# Gumbel law for the narrowest point of a long resist line

## 1. Premises and conventions

A resist line runs along $y$ and has local width $W(y)$. Write

$$W(y)=w-s\,X(y),\qquad E[X]=0,\quad E[X^2]=1 .$$

Here $w$ is the mean width and $s$ the standard deviation of the width. A positive $X$ is a narrowing. For a line of length $Y$,

$$W_{\min}=w-s\,M,\qquad M=\max_{0\le y\le Y}X(y).$$

The minimum width is therefore a maximum problem for $X$.

Premises:

- **P1, Gaussian and stationary.** All finite sets of values of $X$ are jointly normal, with correlation $r(\tau)=E[X(y)X(y+\tau)]$ independent of $y$.
- **P2, smooth.** The paths of $X$ are continuously differentiable, and $r(\tau)=1-\tfrac12\lambda_2\tau^2+o(\tau^2)$ with $0<\lambda_2<\infty$.
- **P3, finite range.** $r(\tau)=0$ for $|\tau|\ge\ell$.
- **P4, ideal reading.** The width is read at every $y$ without instrument noise.

Convention for the rate: $\nu$ is the mean number per unit length of crossings of the mean width **in one direction**, from wide to narrow. These are the upcrossings of $X=0$. Crossings in the two directions alternate, so counting both would give the rate $2\nu$.

Define

$$B=\sqrt{2\ln(\nu Y)},\qquad \nu Y>1 .$$

The claim is that, as $\nu Y\to\infty$,

$$P\big(B(M-B)\le x\big)\to \exp(-e^{-x}),$$

and that the mean and the variance of $B(M-B)$ converge to those of this Gumbel law.

## 2. Crossing rate of a level

Let $N_u$ be the number of upcrossings of $X=u$ in $[0,Y]$.

**Step 1: count on a grid.** Divide $[0,Y]$ into $2^n$ intervals of length $h=Y/2^n$. Let $N^{(n)}$ count the intervals with $X(\text{left})<u<X(\text{right})$.

- Almost surely no grid value equals $u$. When an interval counted in $N^{(n)}$ is halved, one of its halves is counted again. So $N^{(n)}$ does not decrease with $n$.
- Each counted interval holds an upcrossing, so $N^{(n)}\le N_u$.
- By Bulinskaya's theorem, whose conditions are continuously differentiable paths and a bounded density of $X(y)$, the path almost surely has no tangency to the level $u$. The crossings are then isolated, and a fine enough grid finds each one.

Hence $N^{(n)}\uparrow N_u$. Monotone convergence and stationarity give

$$E[N_u]=\lim_{h\to0}\frac{Y}{h}\,P\big(X(0)<u<X(h)\big).$$

**Step 2: rewrite the probability.** Put $V_h=[X(h)-X(0)]/h$, with joint density $p_h(x,v)$ of $(X(0),V_h)$. The event is $V_h>0$ together with $u-hV_h<X(0)<u$. With $x=u-hv\theta$,

$$\frac1h P\big(X(0)<u<X(h)\big)=\int_0^\infty\!dv\int_0^1\!d\theta\; v\,p_h(u-hv\theta,\,v).$$

**Step 3: take the limit.** The pair is normal with

$$\operatorname{Var}V_h=\frac{2[1-r(h)]}{h^2}\to\lambda_2,\qquad \operatorname{Cov}(X(0),V_h)=-\frac{1-r(h)}{h}\to0 .$$

The covariance matrix tends to $\operatorname{diag}(1,\lambda_2)$, which is nonsingular. For small $h$ there are thus constants $C,\kappa>0$ with $p_h(x,v)\le Ce^{-\kappa v^2}$. The function $Cve^{-\kappa v^2}$ is integrable, so dominated convergence applies:

$$\frac{E[N_u]}{Y}=\frac{e^{-u^2/2}}{\sqrt{2\pi}}\int_0^\infty v\,\frac{e^{-v^2/(2\lambda_2)}}{\sqrt{2\pi\lambda_2}}\,dv
=\frac{e^{-u^2/2}}{\sqrt{2\pi}}\sqrt{\frac{\lambda_2}{2\pi}} .$$

This is Rice's formula:

$$\boxed{E[N_u]=\nu Y e^{-u^2/2},\qquad \nu=\frac{\sqrt{\lambda_2}}{2\pi}}$$

Setting $u=0$ confirms that $\nu$ is the one-way crossing rate of the mean width.

## 3. From the mean count to the law of the maximum

A mean count alone does not fix the probability of no crossing. The missing link is the Poisson limit theorem for high-level crossings (Volkonskii and Rozanov, Cramér, Berman).

**Theorem used.** Let $X$ be a stationary Gaussian process with mean 0, variance 1 and continuous paths. Let $r(\tau)=1-\frac12\lambda_2\tau^2+o(\tau^2)$ at the origin and $r(\tau)\ln\tau\to0$ as $\tau\to\infty$. If $u\to\infty$ and $Y\to\infty$ such that $\nu Ye^{-u^2/2}\to\theta$ with $0<\theta<\infty$, then

$$P(M\le u)\to e^{-\theta}.$$

P1 and P2 supply the first conditions. P3 supplies the last, because $r(\tau)\ln\tau=0$ for $\tau\ge\ell$ with $\tau>0$.

**Choice of level.** Fix $x$ and take $u=B+x/B$. From the definition of $B$, $\nu Y=e^{B^2/2}$. Therefore

$$\nu Y e^{-u^2/2}=\exp\!\left[\frac{B^2}{2}-\frac12\Big(B+\frac xB\Big)^2\right]=\exp\!\left[-x-\frac{x^2}{2B^2}\right]\to e^{-x}.$$

The theorem with $\theta=e^{-x}$ gives

$$\boxed{P\Big(M\le B+\frac xB\Big)\to\exp(-e^{-x})}$$

Write $G$ for a variable with this limit law and $Z=B(M-B)$. Then $Z\to G$ in distribution.

## 4. Mean and variance of the Gumbel variable

Put $T=e^{-G}$. For $t>0$,

$$P(T\ge t)=P(G\le-\ln t)=e^{-t},$$

so $T$ is exponential with mean 1. For $\theta<1$,

$$E[e^{\theta G}]=E[T^{-\theta}]=\int_0^\infty t^{-\theta}e^{-t}\,dt=\Gamma(1-\theta).$$

The first two derivatives of $\ln\Gamma(1-\theta)$ at $\theta=0$ are the mean and the variance. With the digamma function $\psi$,

$$E[G]=-\psi(1)=\gamma,\qquad \operatorname{Var}G=\psi'(1)=\sum_{n=1}^\infty\frac1{n^2}=\frac{\pi^2}{6}.$$

Here $\gamma$ is Euler's constant, 0.577 to three figures.

## 5. The moments of the minimum converge too

Convergence in distribution does not by itself carry moments over. It does so for the mean and the variance if $E|Z|^3$ stays bounded as $Y\to\infty$, since $Z$ and $Z^2$ are then uniformly integrable. The two tails are bounded separately.

**Upper tail.** Let $x\ge0$ and $u=B+x/B$. If $M>u$, the path either starts above $u$ or has an upcrossing of $u$. For $u\ge0$ the normal tail obeys $P(X(0)>u)\le\frac12e^{-u^2/2}$. By Markov's inequality $P(N_u\ge1)\le E[N_u]$. Hence

$$P(Z>x)\le\Big(\tfrac12+\nu Y\Big)e^{-u^2/2}\le\Big(1+\frac1{2\nu Y}\Big)e^{-x}.$$

This bounds the third moment of the positive part of $Z$.

**Lower tail, $M\ge0$.** Let $0\le z\le B^2$ and $u=B-z/B$, so that $0\le u\le B$. Define the length $Y_u=e^{u^2/2}/\nu$, for which the mean count is 1.

1. The theorem gives $P(\max_{[0,Y_u]}X\le u)\to e^{-1}$ as $u\to\infty$. So there is a $u_0$ beyond which this probability is below $\frac12$. For $0\le u\le u_0$ it is at most $P(X(0)\le u_0)<1$. Hence one number $q<1$ bounds it for all $u\ge0$.
2. The ratio of lengths is
$$\frac{Y}{Y_u}=e^{(B^2-u^2)/2}=\exp\!\Big[z-\frac{z^2}{2B^2}\Big]\ge e^{z/2},$$
because $z\le B^2$.
3. Place blocks of length $Y_u$ in $[0,Y]$ with gaps $\ell$. By P3 the values in different blocks are uncorrelated, and jointly normal values that are uncorrelated are independent. Since $Y_u\ge1/\nu$, we have $Y_u+\ell\le Y_u(1+\nu\ell)$. The number of blocks is therefore at least $c\,e^{z/2}-1$ with $c=1/(1+\nu\ell)$.
4. All blocks must stay below $u$, so
$$P(Z\le-z)\le q^{\,c\,e^{z/2}-1}.$$

This bound falls fast enough to make $\int_0^{\infty}3z^2q^{\,c\,e^{z/2}-1}dz$ finite, and the integral does not depend on $Y$.

**Lower tail, $M<0$.** Here $X(0)\le M<0$, so $|Z|\le B(B+|X(0)|)$. By the Cauchy–Schwarz inequality,

$$E\big[|Z|^3;M<0\big]\le B^3\big(E(B+|X(0)|)^6\big)^{1/2}P(M<0)^{1/2}.$$

Step 4 with $z=B^2$ gives $P(M<0)\le q^{\,c\,e^{B^2/2}-1}$. The powers of $B$ cannot offset this factor, and the contribution tends to zero.

So $E|Z|^3$ is bounded, and $E[Z]\to\gamma$, $\operatorname{Var}Z\to\pi^2/6$. With $M=B+Z/B$ and $W_{\min}=w-sM$,

$$\boxed{E[W_{\min}]=w-s\left(B+\frac{\gamma+o(1)}{B}\right),\qquad
\operatorname{sd}[W_{\min}]=\frac{s}{B}\left(\frac{\pi}{\sqrt6}+o(1)\right)}$$

Dropping the $o(1)$ terms gives the working formulas

$$E[W_{\min}]\approx w-s\Big(B+\frac{\gamma}{B}\Big),\qquad \operatorname{sd}[W_{\min}]\approx\frac{\pi s}{\sqrt6\,B}.$$

## 6. Many separate segments

Images cut the sampled line into pieces. Let there be $p$ independent segments, each of length $L$, with the same $w$, $s$ and $r$. Set $Y=pL$ and keep $B=\sqrt{2\ln(\nu Y)}$.

**Distribution.** Let $L\to\infty$ at fixed $p$, with $u=B+x/B$. Section 3 gives $\nu Le^{-u^2/2}\to e^{-x}/p$ for each segment. Independence then gives

$$P(M\le u)=\big[P(M_L\le u)\big]^p\to\big[\exp(-e^{-x}/p)\big]^p=\exp(-e^{-x}).$$

The total length enters, and the law is unchanged.

**Moments.** For the upper tail, the term $\frac12$ of Section 5 becomes $p/2$, and the bound becomes $(1+\frac{1}{2\nu L})e^{-x}$. For the lower tail, let $M_1$ be the maximum in one segment, $B_L=\sqrt{2\ln(\nu L)}$ and $Z_1=B_L(M_1-B_L)$. Since $M\ge M_1$,

$$Z\ge B(M_1-B)=\frac{B}{B_L}Z_1-B(B-B_L),$$

$$B(B-B_L)=\frac{B}{B+B_L}\,(B^2-B_L^2)\le2\ln p .$$

The ratio $B/B_L$ tends to 1, and the negative part of $Z_1$ has a bounded third moment by Section 5. So the negative part of $Z$ has one too. The boxed moments hold with $Y=pL$.

## 7. Effect of linearising the exponent

Section 3 replaced $\exp(-\nu Ye^{-u^2/2})$ by its limit form. The size of this replacement can be computed. Let $U\ge0$ have the distribution function

$$P(U\le u)=\exp(-\nu Ye^{-u^2/2}),\qquad u\ge0 .$$

Set $\nu Ye^{-U^2/2}=e^{-G}$. Then $G$ is the Gumbel variable of Section 4 and

$$U=\sqrt{B^2+2G}\qquad\text{for }G\ge-\tfrac12B^2 .$$

For $G<-\frac12B^2$, which has probability $e^{-\nu Y}$, set $U=0$. Expansion of the root gives

$$U=B+\frac{G}{B}-\frac{G^2}{2B^3}+\dots,\qquad
E[U]=B+\frac{\gamma}{B}-\frac{\gamma^2+\pi^2/6}{2B^3}+\dots$$

The first two terms are the working formula. The third measures the linearisation, within this Poisson form. The full mean is

$$E[U]=\int_{-B^2/2}^{\infty}\sqrt{B^2+2x}\;e^{-x-e^{-x}}\,dx .$$

For the variance, $E[U^2]=B^2+2\gamma$ up to terms that vanish with $e^{-\nu Y}$ like the excluded probability, times powers of $B$. So $\operatorname{Var}U=B^2+2\gamma-E[U]^2$ to that order.

## 8. A width-noise model that meets the premises

The rate $\nu$ needs a correlation function. Take white noise averaged with a cosine window of half-width $a$:

$$X(y)=\frac1{\sqrt a}\int_{y-a}^{y+a}\cos\!\Big(\frac{\pi(t-y)}{2a}\Big)\,d\beta(t),$$

where $\beta$ is Brownian motion with $\operatorname{Var}[\beta(t_2)-\beta(t_1)]=|t_2-t_1|$. The window has $\int_{-a}^{a}\cos^2(\pi t/2a)\,dt=a$, so $E[X^2]=1$.

**Correlation.** For $0\le\tau\le2a$ the two windows overlap on $-a\le t\le a-\tau$. With $b=\pi/(2a)$,

$$r(\tau)=\frac1a\int_{-a}^{a-\tau}\cos(bt)\cos(bt+b\tau)\,dt
=\Big(1-\frac{\tau}{2a}\Big)\cos b\tau+\frac{\sin b\tau}{\pi}.$$

For $\tau\ge2a$ the windows do not overlap and $r=0$. So P3 holds with $\ell=2a$.

**Smoothness.** Differentiate, using $b/\pi=1/(2a)$:

$$r'(\tau)=-b\Big(1-\frac{\tau}{2a}\Big)\sin b\tau,$$

$$r''(\tau)=\frac{b}{2a}\sin b\tau-b^2\Big(1-\frac{\tau}{2a}\Big)\cos b\tau .$$

At the origin $r'(0)=0$ and $r''(0)=-b^2$. At $\tau=2a$ both derivatives vanish. Extended evenly to negative $\tau$, $r''$ is Lipschitz continuous. The mean-square derivative $X'$ then has increments of variance at most a constant times $|\tau|$. Being Gaussian, their fourth moments are at most a constant times $\tau^2$, and Kolmogorov's criterion gives a continuous version of $X'$. So P2 holds with

$$\lambda_2=b^2=\frac{\pi^2}{4a^2},\qquad \boxed{\nu=\frac{\sqrt{\lambda_2}}{2\pi}=\frac1{4a}}$$

## 9. Numerical illustration: metal-oxide lines in 100 images

**Sample.** A model set of metal-oxide resist lines is recorded in 100 microscope images. Each image shows 20 lines, each over a length of 1000 nm. All segments are taken as independent, and the width follows the model of Section 8.

**Assumed parameters.** Mean width $w=$ 16 nm, width standard deviation $s=$ 1 nm, window half-width $a=$ 10 nm. The results below belong to this model.

**Length and rate.**

- Total sampled length: $Y=$ 2 mm.
- One-way crossing rate: $\nu=1/(4a)=$ 25 per µm.
- Mean number of such crossings: $\nu Y=$ 50000.
- Scale: $B=\sqrt{2\ln(\nu Y)}=$ 4.65.

**Narrowest point.** The same formulas, applied to one image and to the full set, give:

| Sample | $B$ | mean of $W_{\min}$ (nm) | standard deviation (nm) |
|---|---|---|---|
| one image | 3.53 | 12.3 | 0.364 |
| all images | 4.65 | 11.2 | 0.276 |

The larger sample has the smaller expected minimum, although $w$ and $s$ are the same. A reported minimum width therefore needs its sampled length beside it.

The plot below shows the working formulas for the mean of $W_{\min}$, and for one standard deviation either side of it, against the number of images, with 20 lines of 1000 nm per image and $w=$ 16 nm, $s=$ 1 nm and $a=$ 10 nm held fixed. From one image to 100 images the mean falls steadily, by 1.09 nm in all, while the band around it narrows.

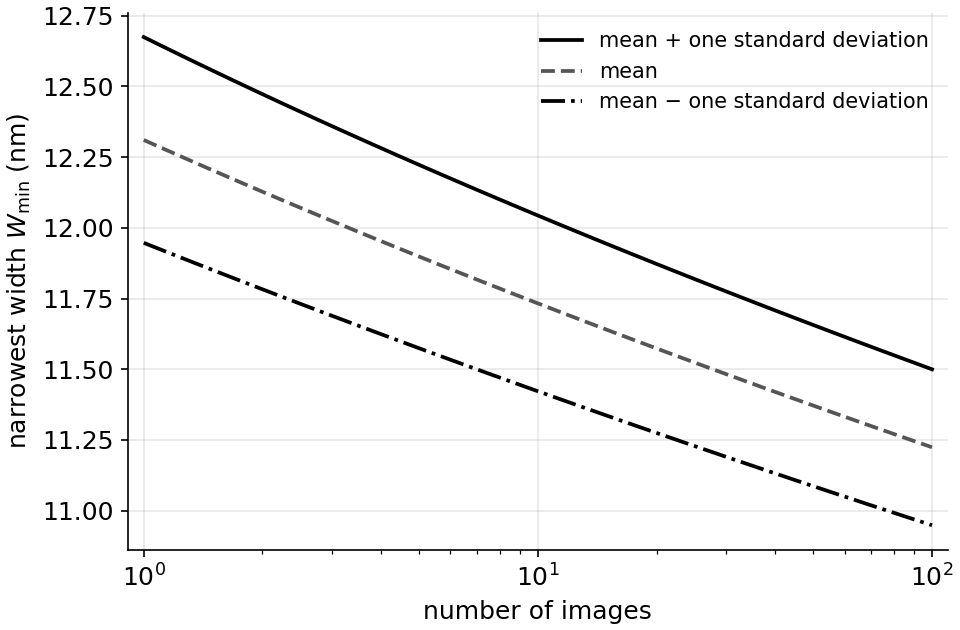

**Linearisation.** For all images, the integral of Section 7 gives a mean of 11.23 nm, against 11.22 nm from the working formula. The standard deviation becomes 0.262 nm.

**Low quantile.** The width $w_q$ that the narrowest point undercuts with probability $q$ follows from $\exp(-e^{-x})=1-q$:

$$w_q=w-s\left(B+\frac{x_q}{B}\right),\qquad x_q=-\ln\big[-\ln(1-q)\big].$$

For $q=$ 0.05 this gives $x_q=$ 2.97 and $w_q=$ 10.7 nm.

**Counting convention.** If crossings in both directions were counted and the doubled rate put into $B$, the computed mean would drop by 0.14 nm. The one-way rate is the one that belongs in the formula.

**Result.** For the narrowest point over the 100 images, the working formulas give a mean width of 11.2 nm and a standard deviation of 0.276 nm. The Poisson form of Section 7, without linearisation, gives a standard deviation of 0.262 nm.